**Panel (a), dot 3.** The black curve gives the equilibrium potential $\phi_*$ of a 3 nm silicon film at 300 K, modelled as a charged sheet with one subband. Follow the tangent from its left end, near (40, −4) mV, to the dot, near (500, 53) mV. It rises 57 mV over 460 mV, a slope of 0.12. Of each extra millivolt on the gate, the channel receives 0.12 mV and the insulator takes the rest.

**Panel (b), dashed zero line.** Here the horizontal axis is a solver setting. One step replaces a trial potential $\phi$ by $(1-\alpha)\phi+\alpha F$, where $F$ is the potential recomputed from the charge at $\phi$. A line crosses zero at the weight that removes the error in one step. Look for the crossing at the slope just found: its letter belongs to dot 3.

**Panel (b), common starting point.** The match is exact for small errors. A potential 1 mV too high attracts extra electrons, which put $F$ below the solution by $C_q/C_{\rm ins}$ mV, where $C_q$ is the channel's quantum capacitance and $C_{\rm ins}$ the insulator's capacitance. The full move to $F$ is therefore $1+C_q/C_{\rm ins}$ mV, of which only 1 mV is wanted. A change in gate voltage meets the same feedback, so

$$\frac{d\phi_*}{dV}=\frac{1}{1+C_q/C_{\rm ins}}=\alpha_{\rm best}.$$

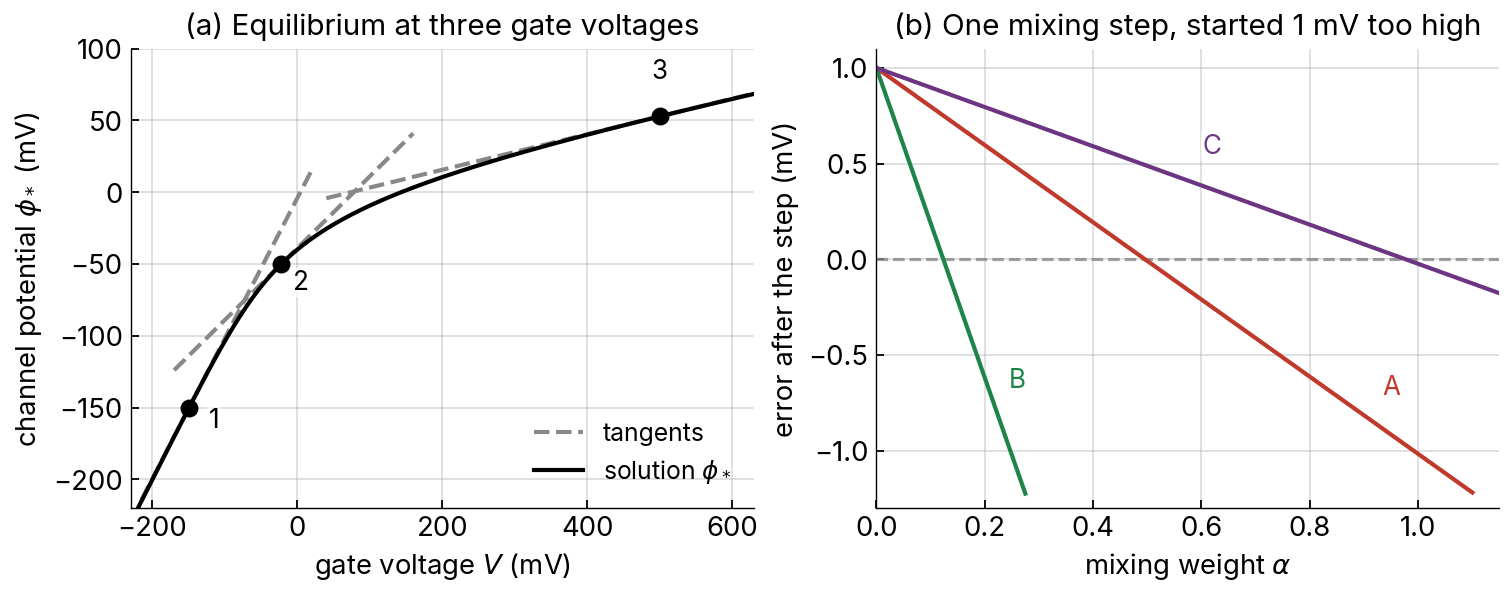

**Panel (a), dot 2.** This tangent runs from about (−170, −124) to (160, 41) mV: 165 over 330, a slope of one half. Channel and insulator share each added millivolt equally, so $C_q=C_{\rm ins}$. Now find the line in (b) that crosses zero at this weight and follow it to $\alpha=1$, the undamped step. Compare its height there with its starting height. That reversal marks the stability border: at higher gate voltages, where the curve in (a) is flatter, undamped steps amplify small errors.

**Panel (a), the stretch from 200 to 400 mV.** In an upward voltage sweep, the solutions already obtained can set the next weight. The curve climbs from about 10 to 40 mV here, an average slope of 0.15. Try that weight at dot 3, on the matching line in (b): about a fifth of the error remains, with its sign reversed. The estimate is too large because the curve keeps flattening, but it stays well below twice the best weight, where small errors would stop shrinking. In a film whose charge has depth, the error has several independent shapes, and no single weight cancels them all.